# From a magnetoelectric reading to band parameters: θ, winding number and second Chern number

## The data

**Student:** The exercise gives three numbers for a magnetic insulator and asks for three parameters of its Hamiltonian. One of the numbers is a magnetoelectric coefficient. If that coefficient is topological, how can it fix a continuous parameter?

**Lecturer:** It is quantised when a symmetry forces it to be, and we shall derive two such cases. Start with the data.

| Datum | Value | Standard deviation |
|---|---|---|
| Gap $G$ with magnetic order | 3.3 eV | 0.1 eV |
| Decrease $\delta$ of the gap when the order is removed | 0.12 eV | 0.01 eV |
| Magnetoelectric coefficient $\alpha$ with order | 0.43 ps/m | 0.02 ps/m |

The gap is a compiled value for Cr₂O₃, the middle of the range listed by Medasani (2019). The values of $\delta$ and $\alpha$ and all three standard deviations are made for the exercise, and the errors are independent. Our insulator is a model that borrows its gap from Cr₂O₃, so what we infer belongs to the model and not to the oxide. Its electrons do not interact, its occupied bands are full, and we take its response to consist of the Chern–Simons term alone:

$$\alpha\equiv\mu_0\frac{\partial P}{\partial B}=\alpha_\pi\frac{\theta}{\pi},\qquad \alpha_\pi=\frac{\mu_0e^2}{2h}.\tag{1}$$

Here $P$ is the polarisation, $B$ the magnetic field and $-e$ the electron's charge. With $\alpha_\pi$ = 24.3 ps/m, the reading means $\theta$ = 0.0555 ± 0.0026.

## Chern–Simons forms and winding numbers

**Student:** That renames the datum. What has $\theta$ to do with bands?

**Lecturer:** Let momentum space be closed, oriented and of dimension $2n+1$. It is the Brillouin torus or, if the occupied subspace tends to a single limit at large momentum, a sphere. Assume that the occupied states have a smooth, single-valued orthonormal basis, and write them as the columns of a matrix $u(\mathbf k)$, the frame. The Berry connection is $A=u^\dagger du$, its curvature is $F=dA+A^2$, and products of forms are wedge products. Define

$$\mathrm{CS}_{2n+1}=\kappa_n\int_{\mathbf k}\int_0^1dt\,\operatorname{tr}\left[A\,(t\,dA+t^2A^2)^n\right],\qquad \kappa_n=-\frac1{n!}\left(\frac{i}{2\pi}\right)^{n+1}.\tag{2}$$

For a chain with its orbitals at the cell origin, the Berry-phase formula for the electronic polarisation reads $P=e\,\mathrm{CS}_1$. In three dimensions the angle in (1) is

$$\theta=2\pi\,\mathrm{CS}_3=\frac1{4\pi}\int\operatorname{tr}\left(A\,dA+\tfrac23A^3\right).\tag{3}$$

**Student:** But I can mix the occupied states, $u\to ug$, with any smooth unitary $g(\mathbf k)$. Your formula contains $A$ itself, so it will change.

**Lecturer:** It will. By the transformation law of Chern–Simons forms, the change is the value of (2) for the pure gauge $\omega=g^\dagger dg$. Evaluate (2) for $A=s\omega$ with constant $s$, because we need two values of $s$. Since $d\omega=-\omega^2$, the round bracket in (2) equals $(v^2-v)\omega^2$ with $v=ts$, and

$$\mathrm{CS}_{2n+1}[s\omega]=\kappa_n\int_0^s(v^2-v)^n\,dv\int\operatorname{tr}\omega^{2n+1}.\tag{4}$$

At $s=1$ the integral over $v$ is $(-1)^n(n!)^2/(2n+1)!$, and (4) becomes the winding number $\nu[g]$, an integer by Bott's theorem. In one and three dimensions,

$$\nu=\frac1{2\pi i}\int\operatorname{tr}\omega,\qquad \nu=-\frac1{24\pi^2}\int\operatorname{tr}\omega^3.$$

So $\mathrm{CS}_{2n+1}$ is defined modulo 1, $P$ modulo $e$, and $\theta$ modulo $2\pi$.

## A cycle, and time reversal

**Student:** If I may add $2\pi$ at will, saying that $\theta$ changes by $2\pi$ sounds empty.

**Lecturer:** The change along a path does not depend on that choice. Let the Hamiltonian depend on $\lambda\in[0,1]$ with the gap open, and carry the frame along smoothly. In the four-dimensional space oriented as $(\lambda,k_1,k_2,k_3)$ we have $d\operatorname{tr}(A\,dA+\frac23A^3)=\operatorname{tr}F^2$, which is gauge invariant. For a closed cycle Stokes' theorem gives

$$\theta(1)-\theta(0)=\frac1{4\pi}\int\operatorname{tr}F^2=2\pi C_2,\qquad C_2=\frac1{8\pi^2}\int\operatorname{tr}F^2.\tag{5}$$

The Hamiltonian has returned to itself, so the final frame is the initial one times some $g$, and $C_2=\nu[g]$ is an integer. Read $\lambda$ as a fourth momentum, and $C_2$ is the second Chern number of a four-dimensional insulator.

**Student:** That is a whole integer. Where does a classification with two classes come from?

**Lecturer:** From time reversal $\mathcal T$, which is antiunitary, squares to $-1$ for electrons, and sends the frame $u(\mathbf k)$ to $\mathcal Tu(-\mathbf k)$. Complex conjugation leaves the real form in (3) unchanged, while $\mathbf k\to-\mathbf k$ reverses the orientation in three dimensions. Hence $\theta\to-\theta$. A symmetric insulator obeys $\theta=-\theta$ modulo $2\pi$, so its $\theta$ is $0$ or $\pi$.

Now suppose a gapped path leads from a symmetric, momentum-independent insulator with $\theta=0$ to our symmetric one, and let $\theta$ change by $\vartheta$ along it. Return along the time-reversed path. Time reversal flips the sign of the change and running backwards flips it again, so the cycle gives $2\vartheta=2\pi C_2$, or

$$\theta=\pi C_2\pmod{2\pi}.$$

By (5), another outward path alters $\vartheta$ by a multiple of $2\pi$, and therefore alters $C_2$ by an even number. The parity of $C_2$ is what belongs to the three-dimensional insulator. This is the $\mathbb Z_2$ descendant of the four-dimensional class $\mathbb Z$.

## Chiral symmetry

**Student:** You promised a second value of $s$.

**Lecturer:** It comes with chiral symmetry: a constant unitary matrix that squares to 1 and anticommutes with $H$. In its eigenbasis $H$ is off-diagonal, with lower block $D$ and upper block $D^\dagger$. The gap makes $D$ invertible. Replacing $D$ by the unitary factor $q$ of its polar decomposition flattens the bands and keeps the occupied subspace, the one of negative energy:

$$H\to\begin{pmatrix}0&q^\dagger\\q&0\end{pmatrix},\qquad u=\frac1{\sqrt2}\begin{pmatrix}1\\-q\end{pmatrix},\qquad A=\tfrac12q^\dagger dq.$$

This is (4) with $s=\frac12$. The function $(v^2-v)^n$ is symmetric about $v=\frac12$, so the integral to $\frac12$ is half the integral to 1:

$$\mathrm{CS}_{2n+1}=\frac{\nu[q]}2\pmod 1.\tag{6}$$

Thus $P=e\nu/2$ modulo $e$ in one dimension, and $\theta=\pi\nu$ modulo $2\pi$ in three. A chain with $D=a+be^{ik}$ and $b>a>0$, for example, has $\nu=1$ and $P=e/2$.

**Student:** Then our small $\theta$ might be a quantised zero plus noise.

**Lecturer:** It lies 22 standard deviations from zero, and farther from $\pi$. The model must break both time reversal and chiral symmetry.

## The forward problem

**Lecturer:** Assume four bands, with two sets of Pauli matrices $\boldsymbol\sigma$ and $\boldsymbol\tau$, and a dimensionless momentum $\mathbf x$ of length $x$ that is a positive multiple of $\mathbf k$:

$$H=(M+Wx^2)\,\tau_x+W\,\mathbf x\cdot\boldsymbol\sigma\,\tau_y-m\,\tau_z,\qquad W>0.\tag{7}$$

The unknowns are $M$, $m$ and $W$. The energies are $\pm E$, each twice, with

$$E^2=\rho^2+m^2,\qquad \rho^2=(M+Wx^2)^2+W^2x^2.$$

The lower pair is filled. At large $x$ the term $Wx^2\tau_x$ dominates in every direction, so momentum space is a sphere. Time reversal is $i\tau_x\sigma_y$ times complex conjugation; it squares to $-1$ and sends $m$ to $-m$. At $m=0$ the matrix $\tau_z$ is a chiral symmetry. We let $m$ represent the magnetic order, and assume that removing the order sets $m=0$ and leaves $M$ and $W$ unchanged.

**Student:** With $m\ne0$ you have lost (6), and with it the winding number.

**Lecturer:** The lower block $D=M+Wx^2+iW\mathbf x\cdot\boldsymbol\sigma$ is still there. For $M\ne0$ it defines

$$q=\frac D\rho=\cos\beta+i\sin\beta\,\hat{\mathbf x}\cdot\boldsymbol\sigma,\qquad \sin\beta=\frac{Wx}\rho,\qquad \partial_x\beta=\frac{W(M-Wx^2)}{\rho^2},$$

with $0\le\beta\le\pi$. Substitution into (7) shows that an occupied frame is

$$u=\begin{pmatrix}\sqrt{1-s}\\-\sqrt s\,q\end{pmatrix},\qquad s=\frac{1-c}2,\qquad c=\frac mE.$$

Again $A=s\omega$, with $\omega=q^\dagger dq$, but $s$ now varies. The term with $ds$ drops out of (3) because $\operatorname{tr}\omega^2=0$. What remains of the integrand is $-\frac13(3s^2-2s^3)\operatorname{tr}\omega^3$. So $\theta$ is $2\pi$ times the integral of the winding density, weighted by

$$3s^2-2s^3=\tfrac12-\tfrac14f,\qquad f=3c-c^3.$$

Near the identity, $q\approx1+i\mathbf y\cdot\boldsymbol\sigma$ gives $\operatorname{tr}\omega^3=12\,d^3y$. By invariance under group multiplication, $\operatorname{tr}\omega^3$ is everywhere 12 times the volume element $\sin^2\beta\,d\beta\,d\Omega$ of the unit three-sphere. After the angular integration the winding density is $-(2/\pi)\sin^2\beta\,d\beta$.

As $x$ runs from 0 to infinity, $\beta$ leaves 0 and returns to 0 if $M>0$, giving $\nu=0$. It goes from $\pi$ to 0 if $M<0$, giving $\nu=1$. Therefore

$$\theta=\pi\nu+\int_0^\infty f(c)\,\sin^2\beta\;\partial_x\beta\,dx.\tag{8}$$

At $m=0$ the integral vanishes and we recover (6).

**Student:** Your $\nu$ jumps at $M=0$, although the gap stays open there when $m\ne0$. Then $\theta$ jumps too.

**Lecturer:** The integral compensates. Take $m>0$ and let $M$ tend to zero. In a shrinking interval next to $x=0$, where $f\to2$, the angle $\beta$ sweeps to $\pi/2$. It starts from 0 if $M>0$ and contributes $\pi/2$; it starts from $\pi$ if $M<0$ and contributes $-\pi/2$. Adding $\pi\nu$ gives $\pi/2$ from either side, and the rest of the integral is continuous.

Now write

$$M=\Delta\cos\varphi,\qquad m=\Delta\sin\varphi,\qquad r=W/\Delta,\qquad x=z/\sqrt r,$$

with $\Delta>0$. Then $E^2=\Delta^2Y$ with $Y=z^4+(r+2\cos\varphi)z^2+1$, and $c=\sin\varphi/\sqrt Y$. Equation (8) becomes

$$\theta(\varphi,r)=\pi\nu+r^{3/2}\int_0^\infty\frac{(3c-c^3)\,z^2(\cos\varphi-z^2)}{\left[rz^2+(\cos\varphi+z^2)^2\right]^2}\,dz.\tag{9}$$

As $\varphi$ goes from 0 to $\pi$, $\theta$ goes continuously from 0 to $\pi$. The other half-circle is the time-reversed path run backwards, and adds another $\pi$. The full circle is a cycle with $C_2=1$.

## Is the inversion unique?

**Student:** Knowing the end points doesn't stop $\theta$ from wiggling in between. Several parameter sets could give one reading.

**Lecturer:** Then we need the derivatives, and they will also carry the errors. Differentiate (8) with respect to a parameter $\lambda$ and integrate by parts. The boundary terms vanish with $\sin\beta$, leaving

$$\partial_\lambda\theta=\int_0^\infty f'(c)\sin^2\beta\,\left(\partial_\lambda c\;\partial_x\beta-\partial_xc\;\partial_\lambda\beta\right)dx.$$

The prefactor is $f'\sin^2\beta=3W^2x^2/E^2$. The bracket is $-mW/E^3$ for $\lambda=M$ and $W(M-Wx^2)/E^3$ for $\lambda=m$. Hence

$$\partial_M\theta=-3W^3m\int_0^\infty\frac{x^2}{E^5}\,dx,\qquad \partial_m\theta=3W^3\int_0^\infty\frac{x^2(M-Wx^2)}{E^5}\,dx.$$

At fixed $W$ we have $\partial_\varphi=M\partial_m-m\partial_M$ and $\partial_{\ln r}=-M\partial_M-m\partial_m$. Change to $z$, and fold the range $z>1$ onto $z<1$ by $z\to1/z$:

$$S\equiv\frac{\partial\theta}{\partial\varphi}=3r^{3/2}\int_0^1\frac{z^2\,(1-2z^2\cos\varphi+z^4)}{Y^{5/2}}\,dz,\tag{10}$$

$$K\equiv\frac{\partial\theta}{\partial\ln r}=6r^{3/2}\sin\varphi\int_0^1\frac{z^4}{Y^{5/2}}\,dz.\tag{11}$$

The bracket in (10) equals $(z^2-\cos\varphi)^2+\sin^2\varphi$, so $S>0$ and $\theta$ rises monotonically round the cycle. For $0<\varphi<\pi$ we also have $K>0$, so at a given angle in that range a reading allows at most one $r$.

## The inversion

**Lecturer:** Add the premise $r\ge2$. Then the coefficient $W(W+2M)$ of $x^2$ in $E^2$ is not negative, and the band edges lie at $x=0$ with or without order. So $G=2\Delta$ and $G-\delta=2|M|$, which gives

$$|\cos\varphi|=1-\frac\delta G.$$

The acute solution is $\varphi_0$ = 0.271 rad.

**Student:** And there are three more, $\pi-\varphi_0$, $\pi+\varphi_0$ and $2\pi-\varphi_0$. The gaps cannot even tell whether the bands are inverted.

**Lecturer:** The angle $\theta$ can. Since $S>0$, the last two candidates put $\theta$ between $\pi$ and $2\pi$, whereas our reading lies between 0 and $\pi$. The inverted candidate $\pi-\varphi_0$ has its smallest $\theta$ at $r=2$, since $K>0$. There (9) gives $\theta$ = 2.32, or $\alpha$ = 18.0 ps/m, more than ten times the reading. That leaves $\varphi=\varphi_0$, with $M>0$ and $m>0$:

$$M=\frac{G-\delta}2,\qquad m=\frac12\sqrt{\delta\,(2G-\delta)}.\tag{12}$$

At this angle (9) gives $\theta$ = 0.0343 for $r=2$ and $\theta$ = 0.125 for $r=10$. The reading lies between them, so there is one root, $r$ = 3.24. The parameters are $M$ = 1.59 eV, $m$ = 0.441 eV and $W=rG/2$ = 5.35 eV.

Only the lower curve in the figure meets the reading $\theta$ = 0.0555, and since it rises steadily it does so once, at $r$ = 3.24. Both curves show (9) against $r$ on a logarithmic scale of $\theta$, with the angle held at the two values with $m>0$ that the gaps allow, $\varphi_0$ = 0.271 rad and $\pi-\varphi_0$. The upper one, for inverted bands, starts at $\theta$ = 2.32 for $r=2$ and moves farther from the reading as $r$ grows.

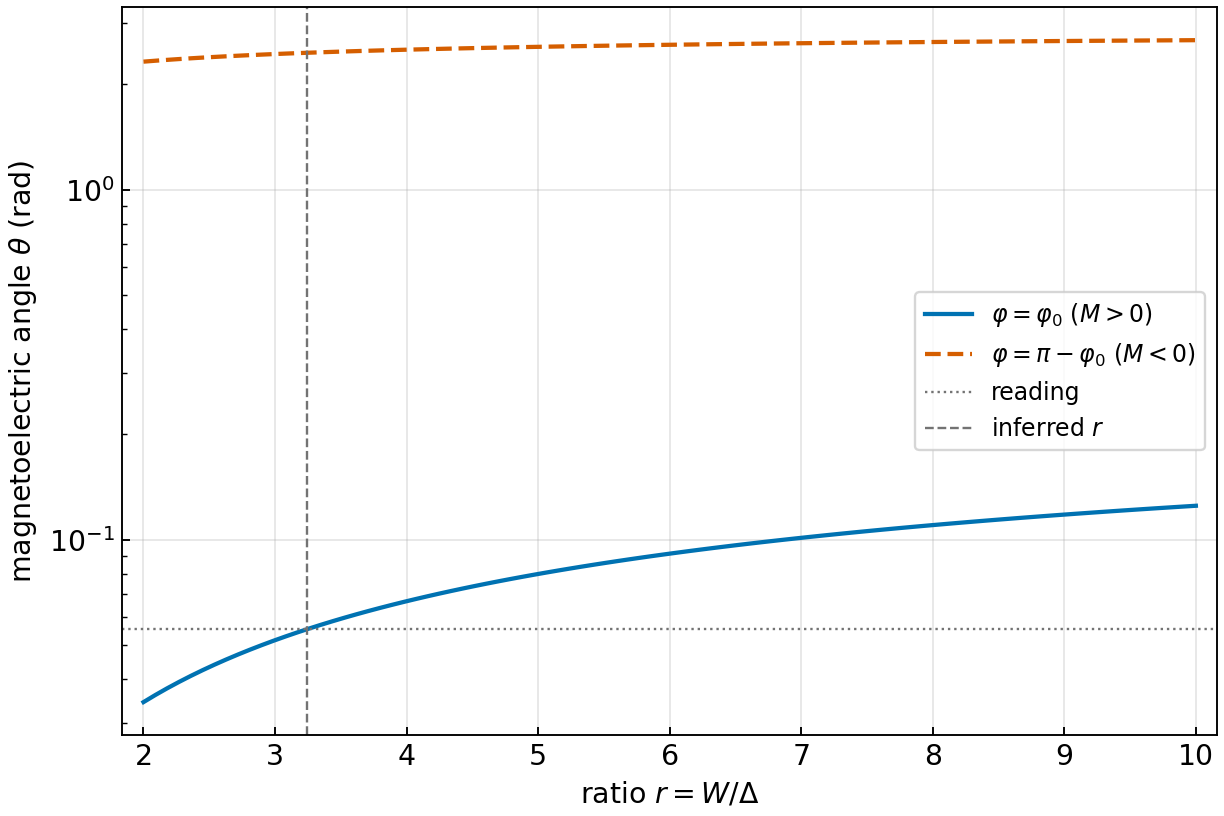

## How the errors carry through

**Student:** Three data and three unknowns leave no residual. Why should I believe any of those digits?

**Lecturer:** With no residual there is no goodness-of-fit test. Within the model the data do determine the uncertainties, which we work out to first order in the errors. From (12),

$$dM=\frac{dG-d\delta}2,\qquad dm=\frac{(G-\delta)\,d\delta+\delta\,dG}{4m}.$$

The reading $\alpha$ enters neither expression: it selected the two signs. For $W$, differentiate $\cos\varphi=1-\delta/G$ and use $(1-\cos\varphi)/\sin\varphi=\tan(\varphi/2)$:

$$d\varphi=\tan\frac\varphi2\left(\frac{d\delta}\delta-\frac{dG}G\right).$$

Insert this in $d\theta=S\,d\varphi+K\,d\ln r$, with $d\theta/\theta=d\alpha/\alpha$ from (1) and $d\ln W=d\ln r+dG/G$:

$$\frac{dW}W=\frac\theta K\,\frac{d\alpha}\alpha-\eta\,\frac{d\delta}\delta+(1+\eta)\,\frac{dG}G,\qquad \eta=\frac SK\tan\frac\varphi2.\tag{13}$$

At the solution, (10) and (11) give $S$ = 0.212 and $K$ = 0.0507. The error budget of $W$ is:

| Datum | Relative error (%) | Coefficient in (13) | Contribution to $\sigma_W/W$ (%) |
|---|---|---|---|
| $\alpha$ | 4.7 | 1.09 | 5.1 |
| $\delta$ | 8.3 | -0.57 | 4.7 |
| $G$ | 3.0 | 1.57 | 4.8 |

Independent contributions add in quadrature, to 8.4 % for $W$. Treating $M$ and $m$ the same way, we obtain

- $M$ = 1.59 ± 0.05 eV,
- $m$ = 0.441 ± 0.019 eV,
- $W$ = 5.4 ± 0.5 eV.

For $r$, replace $1+\eta$ in (13) by $\eta$. Its standard deviation is 0.23, so the solution satisfies the premise $r\ge2$ by more than three standard deviations.

**Student:** You use $\delta$ and $G$ for both $m$ and $W$. Are those two errors independent?

**Lecturer:** They are not. Multiplying the two differentials and averaging gives

$$\frac{\operatorname{cov}(m,W)}W=\frac1{4m}\left[-\eta\,\frac{G-\delta}\delta\,\sigma_\delta^2+(1+\eta)\,\frac\delta G\,\sigma_G^2\right].$$

The correlation coefficient is -0.33. The negative term wins: a larger $\delta$ raises $m$ and $\varphi$, and $W$ must then fall to keep $\theta$ at the reading.

## The quantised cases for comparison

**Student:** Wouldn't a sample with $\theta=\pi$ have been better? Its signal is far larger.

**Lecturer:** Keep the inferred $W$ and $|M|$, and evaluate (9) for both signs of $M$, with and without the inferred $m$.

| Bands | Order | $\theta$ | $\alpha$ (ps/m) |
|---|---|---|---|
| $M>0$ | absent | 0 | 0 |
| $M>0$ | present | 0.0555 | 0.43 |
| $M<0$ | present | 2.46 | 19.1 |
| $M<0$ | absent | $\pi$ | 24.3 |

In the first and last rows $\sin\varphi=0$, so $K=0$ by (11), and the reading is the same for every $W$. The contribution of the reading to $\sigma_W/W$ is $\sigma_\theta/K$, which diverges at fixed $\sigma_\theta$ as either row is approached. A quantised reading determines the parity of $\nu$, here the sign of $M$, and leaves $W$ free. Our reading determines $W$ because $m>0$ makes $K>0$.